Appendix: The grazing-collision assumption in the Rosenbluth form of the Coulomb operator

Premises and conventions

Test particles of species a, with mass m_a and charge q_a, collide elastically with background particles of species b. The distribution f_b is normalised to the density n. Repeated indices are summed, and ∂_i is the derivative with respect to v_i. The Coulomb operator in Rosenbluth potentials reads

(∂f_a/∂t)_ab = Γ [ −∂_i(f_a ∂_i H) + ½ ∂_i∂_j(f_a ∂_i∂_j G) ],   (1)

H = (1 + m_a/m_b) h,   h(v) = ∫ f_b(v′)/|v − v′| d³v′,   G(v) = ∫ f_b(v′) |v − v′| d³v′.

Here Γ = Kℓ, with K = q_a²q_b²/(4πε₀²m_a²) and Coulomb logarithm ℓ. The assumption examined is that grazing collisions suffice: every velocity moment of the collisions is reduced to its logarithmic part.

Where the assumption enters

Let u = v − v′ be the relative velocity, û its direction, μ the reduced mass and θ the deflection angle in the centre-of-mass frame. With s = sin(θ/2), c = cos(θ/2) and a unit vector e perpendicular to û, one collision changes the test velocity by

Δv = (μ/m_a) (−2u s² û + 2u s c e).   (2)

For Rutherford scattering at impact parameter b,

s² = b₀²/(b² + b₀²),   b₀ = |q_a q_b|/(4πε₀μu²).

The impact parameter is cut off at the Debye length λ_D of the background, and Λ = λ_D/b₀. Two integrals are needed:

∫ s² b db = b₀² ℓ,   ℓ = ½ ln(1 + Λ²),
∫ s⁴ b db = ½ b₀² κ,   κ = Λ²/(1 + Λ²).

The average over the azimuth removes the terms linear in e and turns e_i e_j into ½(δ_ij − û_i û_j). Multiplication by the flux factor u and by 2π gives the moments per unit time and unit background density:

⟨Δv_i⟩ = −K (1 + m_a/m_b) ℓ û_i/u²,   (3)
⟨Δv_i Δv_j⟩ = (K/u) [ (ℓ − κ/2)(δ_ij − û_i û_j) + κ û_i û_j ].   (4)

Since ∂_i(1/u) = −û_i/u² and ∂_i∂_j u = (δ_ij − û_i û_j)/u, the terms with ℓ are the coefficients of equation (1), provided ℓ is constant in the integral over v′. The assumption enters at equation (4), where κ is dropped beside ℓ, and again where the expansion of the collision integral stops at second derivatives.

The second step rests on the same comparison. A product of p components of Δv is bounded by a constant times s^p, and for p ≥ 3

∫₀^∞ s^p b db = b₀²/(p − 2).

Third and higher moments therefore stay finite as Λ grows and contain no logarithm.

The first correction

The part of equation (4) proportional to κ is (Kκ/2u)(3û_i û_j − δ_ij). The identity

(3û_i û_j − δ_ij)/(2u) = δ_ij/u − (3/2) ∂_i∂_j u

expresses it through the potentials already in use. With κ also held constant in the integral over v′, the diffusion tensor becomes

D_ij = K { ℓ ∂_i∂_j G + κ [ δ_ij h − (3/2) ∂_i∂_j G ] }.   (5)

The added tensor is traceless, because ∇²G = 2h. It moves diffusion from the directions across û to the direction along û and leaves the sum unchanged.

Equation (5) does not by itself give the full correction to f_a, since third and higher derivatives contribute at the same order in ℓ. It does give the complete correction to the initial growth of a velocity variance. Integration by parts of a quadratic function of v against three or more derivatives gives zero. For a beam that starts at a single velocity v, the variance along v thus grows at the rate D_∥ = v_i v_j D_ij/v².

Maxwellian background

Let the background have temperature T, and set x = v/√(2kT/m_b). Then h = n erf(x)/v. Integrating ∇²G = 2h once gives dG/dv = n[erf(x) − ψ(x)], with the Chandrasekhar function

ψ(x) = [erf(x) − (2x/√π) exp(−x²)]/(2x²).

From ∇²G = 2h it follows that d²G/dv² = 2nψ(x)/v. The diffusion coefficients along v and along one direction across v are

D_∥ = (Kn/v) { 2ℓψ + κ [erf(x) − 3ψ] },   (6)
D_⊥ = (Kn/v) { ℓ [erf(x) − ψ] − ½ κ [erf(x) − 3ψ] }.   (7)

A grazing collision deflects at right angles to u. The logarithmic part of D_∥ therefore arises from the angle between u and v, which the thermal motion of the background supplies. For x ≫ 1, ψ tends to 1/(2x²), and the ratio of the correction to the logarithmic part of D_∥ becomes

r = κ (x² − 3/2)/ℓ.   (8)

The large logarithm in the denominator competes with the energy ratio x² in the numerator.

Secondary electrons in a nitrogen plasma

Consider secondary electrons of 100 eV and their collisions with the thermal electrons of a nitrogen plasma, taken as Maxwellian with kT = 3 eV and n = 10¹⁷ m⁻³. Collisions with ions and molecules add separate terms and are not included. The two electrons of a pair are treated as distinguishable, so exchange is left out. Both masses equal the electron mass m, hence x² = 33.3. The quantities ℓ and κ are evaluated at u = v.

The Debye length is 40.7 µm and b₀ is 14.4 pm, which gives ℓ = 14.9. The diffusion coefficients divided by v² are:

Along v, logarithmic part: 172 s⁻¹
Along v, correction: +369 s⁻¹
Across v, logarithmic part: 5650 s⁻¹
Across v, correction: −184 s⁻¹

The correction to D_∥ is 2.14 times the term it corrects. The longitudinal variance of the beam initially grows 3.14 times as fast as equation (1) predicts. The coefficient across v falls by 3.3 percent. The friction in equation (3) has no κ term; replacing ℓ by ln Λ changes the logarithm by less than 1/(2Λ²) = 6 × 10⁻¹⁴.

The two parts of D_∥ are equal when x² = ℓ/κ + 3/2, by equation (8). With ℓ and κ re-evaluated at each test speed, this occurs at a test energy of 46.8 eV, below the energy of the secondaries.

The test energy is varied in the plot at fixed kT = 3 eV and n = 10¹⁷ m⁻³, and the two parts of D_∥ are shown in units of Kn/v. The logarithmic part falls with energy while the correction rises towards 1, so that beyond the crossing at 46.8 eV the correction is the larger part.

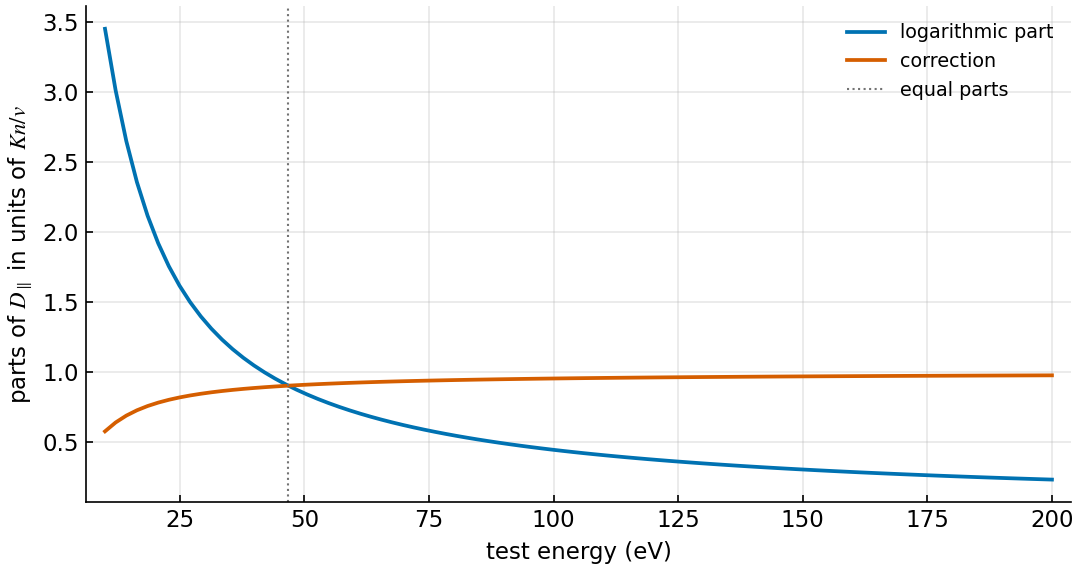

The length b₀ is smaller than ħ/(μv) = 39.0 pm, so the result should not depend on following a classical orbit at b ≈ b₀. It does not: for distinguishable particles and an unscreened Coulomb potential, the quantum-mechanical cross section equals the Rutherford cross section. Written over angles, the integrals for ℓ and κ are the same, with a smallest angle θ_min given by tan(θ_min/2) = 1/Λ. The choice of this angle sets ℓ, whereas κ differs from 1 by 1/(1 + Λ²). Within these premises, equation (1) retains the mean slowing-down of the secondaries but omits the larger part of their initial longitudinal velocity spreading.